# Least thickness variation on a conical chuck: a four-radius model

A thickness profile ground on a conical chuck has three adjustable parameters: the height of the wheel and its two tilts. Three radii can be levelled completely, so four radii form the smallest model with a nonzero minimax error. This section solves that model in closed form and uses it to bound the error of the whole wafer.

## Geometry and conventions

The wafer radius is $r_w$ and the wheel radius is $R$, with $r_w<2R$. The premises are:

- The chuck surface is a cone with its apex on the rotation axis. Its height is $-gr$ at distance $r$ from the axis, with slope $g>0$.
- The clamped wafer follows the cone, and its thickness does not change on release.
- The cutting edge is a rigid circle of radius $R$ that passes over the rotation axis. The feed has stopped and the wafer has made full turns, so the ground surface depends on $r$ alone.
- Slopes and tilts are small and are kept to first order. Thickness can then be measured vertically.

Put the origin on the rotation axis and let the horizontal coordinate $X$ point to the wheel centre, with $Y$ perpendicular to it. A point of the edge at distance $r$ from the axis satisfies $X^2+Y^2=r^2$ and $(X-R)^2+Y^2=R^2$. Subtraction gives

$$X=\frac{r^2}{2R},\qquad |Y|=r\sqrt{1-\frac{r^2}{4R^2}} .$$

The tilted edge lies in the plane $\zeta+\alpha X-\beta Y$. The direction of $Y$ is chosen so that $\beta\ge 0$. Of the two edge points at distance $r$, the one with $Y\ge0$ is not higher than the other, so it determines the ground surface. Subtracting the chuck height gives the thickness

$$t(r)=\zeta+\alpha\frac{r^2}{2R}-\beta r\sqrt{1-\frac{r^2}{4R^2}}+gr .$$

With the scaled quantities

$$x=\frac r{r_w},\quad \varepsilon=\left(\frac{r_w}{2R}\right)^2,\quad H=gr_w,\quad a=\frac{\alpha r_w^2}{2R},\quad b=\beta r_w ,$$

this becomes

$$t(x)=\zeta+ax^2-bx\sqrt{1-\varepsilon x^2}+Hx,\qquad 0\le x\le1 .$$

Here $H$ is the drop of the chuck from centre to wafer edge, and $0<\varepsilon<1$. The total thickness variation, TTV, is the maximum of $t$ minus its minimum. The height $\zeta$ shifts the whole profile and does not change the TTV.

## Why four radii are needed

Take three distinct radii and put $v=x^2$. The thicknesses there are equal if $b\sqrt{v-\varepsilon v^2}-H\sqrt v$ agrees with a linear function of $v$ at the three points. This requires its second divided difference to vanish.

Both $\sqrt v$ and $\sqrt{v-\varepsilon v^2}$ are strictly concave. For the latter, the second derivative at $v>0$ is $-\tfrac14(v-\varepsilon v^2)^{-3/2}$. Their second divided differences are therefore both negative, and one positive $b$ makes the combination vanish. The slope of the linear function then supplies $a$. Three radii thus have a least TTV of zero.

The four-radius model uses

$$x_0=0,\qquad x_1=\tfrac14,\qquad x_2=\tfrac34,\qquad x_3=1 .$$

Write $t_i=t(x_i)$ and abbreviate

$$p=\sqrt{1-\frac{\varepsilon}{16}},\qquad q=\sqrt{1-\frac{9\varepsilon}{16}},\qquad u=\sqrt{1-\varepsilon},\qquad D=p+5q-4u .$$

Since $p>q>u\ge0$, the quantity $D$ is positive.

## Closed solution

Try a profile that alternates between its lowest and highest values: $t_0=t_2$ and $t_1=t_3=t_0+T_4$. This gives three linear equations,

$$\begin{aligned}
\frac a{16}-\frac{bp}4+\frac H4&=T_4,\\
\frac{9a}{16}-\frac{3bq}4+\frac{3H}4&=0,\\
a-bu+H&=T_4 .
\end{aligned}$$

The second equation gives $a=-\tfrac43(H-bq)$. Inserting this into the other two gives

$$16T_4=\frac{8H}3-b\left(4p-\frac{4q}3\right),\qquad
T_4=-\frac H3-b\left(u-\frac{4q}3\right).$$

Eliminating $T_4$ gives $8H=4bD$, and hence

$$b=\frac{2H}{D},\qquad
a=-\frac{4H}{3}\,\frac{p+3q-4u}{D},\qquad
\boxed{T_4=\frac H3\,\frac{3q-p-2u}{D}} .$$

The solution has $b>0$, as the choice of the cutting half requires.

### Proof that this is the minimum

Define four weights,

$$c_0=45q-32u-7p,\quad c_1=12(4q-3u),\quad c_2=4(4p-u),\quad c_3=3(3p-q).$$

The last three are positive because $p>q>u\ge0$. For the first, $25q^2-9p^2=16-\tfrac{27}2\varepsilon>0$, so $5q>3p$ and $13q>\tfrac{39}5p>7p$. Therefore $c_0=32(q-u)+(13q-7p)>0$.

The weights satisfy

$$c_0+c_2=c_1+c_3=9D,\qquad
\frac{c_1}{16}+c_3=\frac{9c_2}{16},\qquad
\frac{c_1p}{4}+c_3u=\frac{3c_2q}{4}.$$

Consequently $\zeta$, $a$ and $b$ drop out of the combination

$$c_1t_1+c_3t_3-c_0t_0-c_2t_2
=H\left(\frac{c_1}4+c_3-\frac{3c_2}4\right)=3H(3q-p-2u).$$

If the four thicknesses have range $T$, the left side is at most $9DT$. Hence $T\ge T_4$ for every wheel setting. The alternating profile attains this bound. Equality requires $t_1$ and $t_3$ to be the maximum and $t_0$ and $t_2$ the minimum, so the optimal tilts are unique.

## Numbers for a silicon carbide wafer

Consider a silicon carbide wafer of diameter 150 mm, so $r_w=$ 75 mm. The chuck slope is $g=$ 0.0008, which gives a drop $H=$ 0.060 mm. The wheel radius is $R=$ 100 mm, so $\varepsilon=$ 0.141. These are the given dimensions of the example. No material constant appears in $t(x)$, so no property of silicon carbide enters.

The optimal tilts are $\alpha=$ −0.227 mrad and $\beta=$ 0.767 mrad. At the four radii they give the following heights, where the wheel contribution is $ax^2-bx\sqrt{1-\varepsilon x^2}$:

| $x$ | $r$ (mm) | chuck contribution $Hx$ (nm) | wheel contribution (nm) | $t-\zeta$ (nm) |
|---|---:|---:|---:|---:|
| 0 | 0 | 0 | 0 | 0 |
| 1/4 | 18.75 | 15000.0 | -14719.4 | 280.6 |
| 3/4 | 56.25 | 45000.0 | -45000.0 | 0 |
| 1 | 75.00 | 60000.0 | -59719.4 | 280.6 |

The least TTV of the four-radius model is $T_4=$ 281 nm.

## From four radii to the whole wafer

Let $T_{\rm disc}$ be the least TTV over all radii $0\le x\le1$. The whole wafer contains the four radii, so $T_{\rm disc}\ge T_4$. An upper bound follows by applying the four-radius tilts to the whole wafer.

The third derivative of the profile is

$$t'''(x)=\frac{3b\varepsilon}{(1-\varepsilon x^2)^{5/2}}>0$$

for $0\le x<1$. The slope $t'$ is therefore strictly convex and has at most two zeros. The profile rises between the first two sites, falls between the next two and rises between the last two. It thus has one interior maximum $x_a$ and one interior minimum $x_b$. Since $t(x_a)\ge t_1=t_3$ and $t(x_b)\le t_0=t_2$,

$$T_4\le T_{\rm disc}\le T_{\rm up},\qquad T_{\rm up}=t(x_a)-t(x_b).$$

### The leading term

Expanding the closed solution for small $\varepsilon$ gives

$$\frac aH=-\frac34\varepsilon+O(\varepsilon^2),\qquad
\frac bH=1-\frac9{32}\varepsilon+O(\varepsilon^2).$$

With $\sqrt{1-\varepsilon x^2}=1-\tfrac12\varepsilon x^2+O(\varepsilon^2)$, the profile becomes

$$\frac{t-\zeta}{H\varepsilon}=\frac{x^3}{2}-\frac{3x^2}{4}+\frac{9x}{32}+O(\varepsilon),$$

uniformly in $x$, together with its derivatives. Measured from the midpoint $\zeta+T_4/2$ between its lowest and highest site values, the leading profile is

$$\frac{H\varepsilon}{64}\left(32x^3-48x^2+18x-1\right)
=\frac{H\varepsilon}{64}\,T_3(2x-1).$$

Here $T_3(y)=4y^3-3y$ is the cubic Chebyshev polynomial. It satisfies $T_3(\cos\theta)=\cos3\theta$, so it stays between $-1$ and $1$ on the whole wafer. It reaches these limits in alternation at the four chosen radii.

Both bounds on $T_{\rm disc}$ therefore have the leading term $H\varepsilon/32$. In the original variables,

$$\boxed{T_{\rm disc}=\frac{g r_w^3}{128R^2}\,\bigl[1+O(\varepsilon)\bigr]},\qquad
\varepsilon=\left(\frac{r_w}{2R}\right)^2 .$$

The corresponding tilts are

$$\alpha\simeq-\frac{3g r_w}{8R},\qquad
\beta\simeq g\left(1-\frac{9r_w^2}{128R^2}\right).$$

### Why the lower powers must remain

The setting $a=0$, $b=H$ cancels every power of $x$ through $x^2$, apart from the constant. It leaves

$$t-\zeta=Hx\left(1-\sqrt{1-\varepsilon x^2}\right),$$

which increases with $x$ and has TTV $H(1-u)=\tfrac12H\varepsilon+O(\varepsilon^2)$. Its leading term is 16 times that of the optimum. In the example this setting gives 4380 nm instead of the four-radius value 281 nm. The optimal tilts keep linear and quadratic terms that balance the cubic one.

### The next term

The expansion of $T_4$ to the following order is

$$T_4=\frac{H\varepsilon}{32}\left[1+\frac{27}{64}\varepsilon+O(\varepsilon^2)\right].$$

The same correction holds for the whole wafer. The leading profile has slope $\tfrac32(x-\tfrac14)(x-\tfrac34)$ in units of $H\varepsilon$, and its curvatures at the two interior sites are $-\tfrac34$ and $+\tfrac34$. The $O(\varepsilon)$ correction to the profile moves the interior extrema by $O(\varepsilon)$. Near an extremum the height changes with the square of the displacement, so $T_{\rm up}=T_4[1+O(\varepsilon^2)]$. The two bounds then give

$$T_{\rm disc}=\frac{g r_w^3}{128R^2}\left[1+\frac{27}{64}\left(\frac{r_w}{2R}\right)^2+O(\varepsilon^2)\right].$$

The next table keeps the wafer and cone fixed and changes the wheel radius. Its last column is the relative width of the interval that contains $T_{\rm disc}$.

| $R$ (mm) | $\varepsilon$ | leading term (nm) | with next term (nm) | $T_4$ (nm) | $T_{\rm up}/T_4-1$ |
|---:|---:|---:|---:|---:|---:|
| 100 | 0.141 | 263.7 | 279.3 | 280.6 | 8.4 × 10⁻⁴ |
| 150 | 0.0625 | 117.2 | 120.3 | 120.4 | 1.5 × 10⁻⁴ |
| 200 | 0.0352 | 65.92 | 66.90 | 66.91 | 4.7 × 10⁻⁵ |

For the wheel of radius 100 mm, $T_4$ exceeds the leading term by 6.41 %. For the wheel of radius 200 mm the excess is 1.51 %.

## Tilt errors near the optimum

The four-radius model also shows the shape of the minimum. Change $a$ to $a+\delta a$ at fixed $b$. The four thicknesses change by $0$, $\delta a/16$, $9\delta a/16$ and $\delta a$. For $\delta a\ge-\tfrac{16}7T_4$ their new range is

$$T=T_4+\begin{cases}\delta a,&\delta a\ge0,\\[2pt] \tfrac12|\delta a|,&\delta a<0.\end{cases}$$

For positive $\delta a$ the range is set by the edge and the centre. For negative $\delta a$ down to this limit it is set by the two interior radii.

Now change $b$ to $b+\delta b\ge0$ at fixed $a$. The thicknesses change by $0$, $-p\,\delta b/4$, $-3q\,\delta b/4$ and $-u\,\delta b$. Let $4u>p$, which means $\varepsilon<16/17$, and let $\delta b$ be so small that $p\,|\delta b|\le4T_4$ and $|4u-3q|\,|\delta b|\le4T_4$. Then the range is

$$T=T_4+\begin{cases}\tfrac14(3q-p)\,\delta b,&\delta b\ge0,\\[2pt] u|\delta b|,&\delta b<0.\end{cases}$$

The minimum is a corner, and within these limits the four-radius TTV grows linearly with either tilt error. Because the wafer contains the four radii, each $T$ is also a lower bound on the TTV of the misadjusted whole wafer.

For the wheel of radius 100 mm, take a tilt error of 10 µrad, which lies within these limits. The four-radius TTV then rises from 281 nm to:

| error | TTV (nm) |
|---|---:|
| $\alpha$ too large | 562 |
| $\alpha$ too small | 421 |
| $\beta$ too large | 634 |
| $\beta$ too small | 976 |

"Too large" and "too small" refer to the signed values of the tilts. The minimum $T_4$ belongs to one pair of tilts, and a small departure of either tilt alone raises the four-radius TTV in proportion to its size.

At the optimal tilts the profile alternates between low and high values at the four radii, whereas too large an $\alpha$ lifts the wafer edge most and widens the range. The curves show $t-\zeta$ over the whole wafer for $r_w=$ 75 mm, $g=$ 0.0008 and $R=$ 100 mm. In the second curve $\alpha$ is too large by 10 µrad, with $\beta$ unchanged.

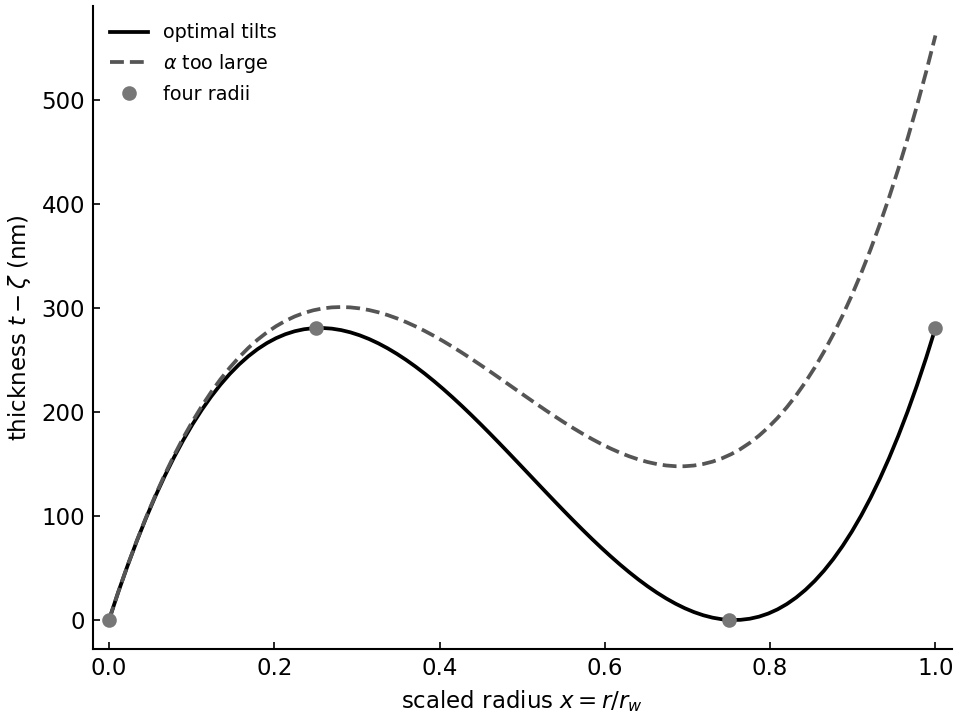

